# Prediction error of a linear wafer grid

## Problem

A scanner aligns a GaAs wafer of diameter 150 mm by reading 6 alignment marks. The marks are evenly spaced on a circle centred on the wafer. A linear grid model is fitted to the readings by unweighted least squares and then predicts the displacement of every exposure field.

| Quantity | Symbol | Value |
|---|---|---|
| Number of marks | $N$ | 6 |
| Radius of the mark circle | $R$ | 60 mm |
| Reading noise per axis (standard deviation) | $s$ | 12 nm |
| Radius of the outermost point to be predicted | $r_\text{o}$ | 70 mm |

The reading errors have zero mean and standard deviation $s$, and they are independent between marks and between axes. Coordinates $(x,y)$ are measured from the wafer centre, with $r^2=x^2+y^2$. The displacement of a point from its nominal position is $(u,v)$. Two models are available:

- **Six parameters:** $u=t_x+ax+by$, $\;v=t_y+cx+dy$.
- **Four parameters:** $u=t_x+mx-\theta y$, $\;v=t_y+my+\theta x$, with shift, common scale $m$ and small counterclockwise rotation $\theta$.

"Standard error" means the standard deviation of the fitted displacement along one axis. It does not include the noise of any further reading.

**(a)** Derive the standard error at radius $r$ for both models, for $N\ge 3$. [9 points]

**(b)** Evaluate both at the wafer centre, on the mark circle and at $r_\text{o}$. [3 points]

**(c)** With $R$ and $s$ unchanged, find for each model the smallest number of evenly spaced marks that keeps the standard error at $r_\text{o}$ within 6 nm. [3 points]

**(d)** The wafer is now also distorted by $(\epsilon x,-\epsilon y)$ with $\epsilon=$ 0.2 nm/mm. Decide which model has the smaller root-mean-square vector error at $r_\text{o}$ with the original 6 marks. [5 points]

## Solution

### (a) Standard errors

**Sums over the marks.** Mark $k$ lies at $x_k=R\cos\varphi_k$, $y_k=R\sin\varphi_k$, with $\varphi_k=\varphi_0+2\pi k/N$ and $k=0,\dots,N-1$. For $N\ge3$ the geometric series $\sum_k e^{i\varphi_k}$ and $\sum_k e^{2i\varphi_k}$ both vanish, since their ratios $e^{2\pi i/N}$ and $e^{4\pi i/N}$ differ from 1 while the $N$th powers of these ratios equal 1. Hence

$$\sum x_k=\sum y_k=\sum x_ky_k=0,\qquad \sum x_k^2=\sum y_k^2=\tfrac12NR^2 .$$

**Six parameters.** The two axes are fitted separately. With these sums the normal equations for $u$ decouple:

$$\hat t_x=\frac1N\sum u_k,\qquad \hat a=\frac{2}{NR^2}\sum x_ku_k,\qquad \hat b=\frac{2}{NR^2}\sum y_ku_k .$$

Independent readings of variance $s^2$ give

$$\operatorname{var}\hat t_x=\frac{s^2}{N},\qquad \operatorname{var}\hat a=\operatorname{var}\hat b=\frac{4}{N^2R^4}\cdot\frac{NR^2}{2}\,s^2=\frac{2s^2}{NR^2}.$$

The covariances are proportional to $\sum x_k$, $\sum y_k$ and $\sum x_ky_k$, so they vanish. The variance of $\hat u=\hat t_x+\hat a x+\hat b y$ is therefore $s^2/N+2s^2(x^2+y^2)/(NR^2)$. The same steps hold for $\hat v$, and

$$\boxed{\sigma_6(r)=s\sqrt{\frac{1+2r^2/R^2}{N}}}$$

**Four parameters.** Both axes now determine $m$ and $\theta$ together. Setting the derivatives of the summed squared residuals to zero gives $\hat t_x=\sum u_k/N$, $\hat t_y=\sum v_k/N$ and

$$\hat m=\frac{\sum(x_ku_k+y_kv_k)}{NR^2},\qquad \hat\theta=\frac{\sum(x_kv_k-y_ku_k)}{NR^2}.$$

Since $\sum(x_k^2+y_k^2)=NR^2$, each of these two has variance $s^2/(NR^2)$. Their covariance is proportional to $\sum(-x_ky_k+y_kx_k)=0$, and their covariances with the shifts are proportional to $\sum x_k$ or $\sum y_k$, which vanish. Thus $\hat u$ has variance $s^2/N+s^2(x^2+y^2)/(NR^2)$, as does $\hat v$, and

$$\boxed{\sigma_4(r)=s\sqrt{\frac{1+r^2/R^2}{N}}}$$

**Check.** In a least-squares fit with this noise, the variances of the fitted values, summed over all $2N$ readings, equal $s^2$ times the number of parameters. At $r=R$ the formulas give $2N\cdot3s^2/N=6s^2$ and $2N\cdot2s^2/N=4s^2$, as required.

### (b) Values on the wafer

At the outermost point, $r_\text{o}^2/R^2=$ (70 mm)²/(60 mm)² = 1.36. The six-parameter error is then

$\sigma_6(r_\text{o})=s\sqrt{(1+2r_\text{o}^2/R^2)/N}$ = 12 nm × 0.788 = 9.45 nm.

The other entries follow in the same way.

| Position | $r$ (mm) | $\sigma_6$ (nm) | $\sigma_4$ (nm) |
|---|---|---|---|
| Wafer centre | 0 | 4.90 | 4.90 |
| Mark circle | 60 | 8.49 | 6.93 |
| Outermost point | 70 | 9.45 | 7.53 |

At the centre both models reduce to the mean of $N$ readings, $s/\sqrt N$. Away from it the six-parameter error is larger, because its variance grows twice as fast with $r^2$.

### (c) Number of marks

Let $L=$ 6 nm be the permitted standard error. Solving $\sigma(r_\text{o})\le L$ for $N$ gives

$$N_6\ge\frac{s^2}{L^2}\left(1+\frac{2r_\text{o}^2}{R^2}\right),\qquad N_4\ge\frac{s^2}{L^2}\left(1+\frac{r_\text{o}^2}{R^2}\right).$$

The units nm² cancel in $s^2/L^2$, and the right-hand sides are 14.9 and 9.44. Rounding up:

- six-parameter model: **15 marks**;
- four-parameter model: **10 marks**.

Both numbers satisfy $N\ge3$, as the derivation requires.

### (d) Choice of model for the distorted wafer

The six-parameter model contains the distortion, through $a=\epsilon$ and $d=-\epsilon$, so its prediction stays unbiased. Adding the variances of both axes gives the mean-square vector error

$$E_6^2=2\sigma_6^2 .$$

In the four-parameter fit, the distortion contributes $\epsilon\sum(x_k^2-y_k^2)/(NR^2)=0$ to $\hat m$ and $-2\epsilon\sum x_ky_k/(NR^2)=0$ to $\hat\theta$. Its contributions to the shifts vanish too. The whole distortion, a vector of length $|\epsilon|r$, is left uncorrected. The noise has zero mean, so the cross term drops out:

$$E_4^2=2\sigma_4^2+\epsilon^2r^2 .$$

At $r_\text{o}$ the uncorrected part is $\epsilon r_\text{o}$ = 0.2 nm/mm × 70 mm = 14 nm. The root-mean-square vector errors are

- $E_6=\sqrt2\,\sigma_6(r_\text{o})$ = 13.4 nm;
- $E_4=\sqrt{2\sigma_4^2(r_\text{o})+\epsilon^2r_\text{o}^2}$ = 17.6 nm.

**The six-parameter model has the smaller error.**

The condition $E_4>E_6$ can be written for any $r>0$. Inserting the results of (a),

$$\epsilon^2r^2>\frac{2s^2}{N}\,\frac{r^2}{R^2}\quad\Longleftrightarrow\quad|\epsilon|>\epsilon_\text{c}=\frac{s}{R}\sqrt{\frac2N}.$$

The radius $r$ cancels, so the decision is the same at every point off the centre. Here $\epsilon_\text{c}$ = 0.115 nm/mm, which is below the given 0.2 nm/mm and confirms the choice.

The root-mean-square vector error of both models is plotted against the distortion $\epsilon$ at $r=$ 70 mm and 30 mm, with $N=$ 6, $R=$ 60 mm and $s=$ 12 nm held fixed. At both radii $E_4$ rises through the constant $E_6$ at the same distortion $\epsilon_\text{c}$, so the four-parameter model is better to the left of this value and the six-parameter model to the right.

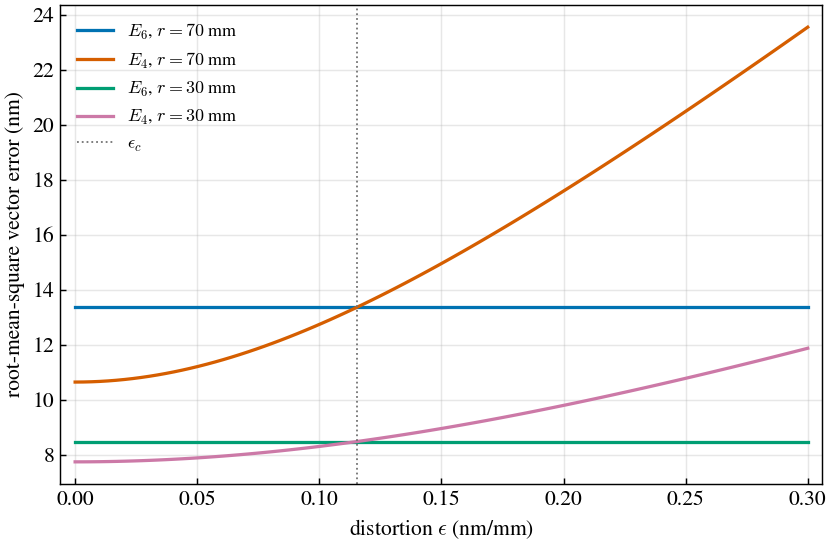

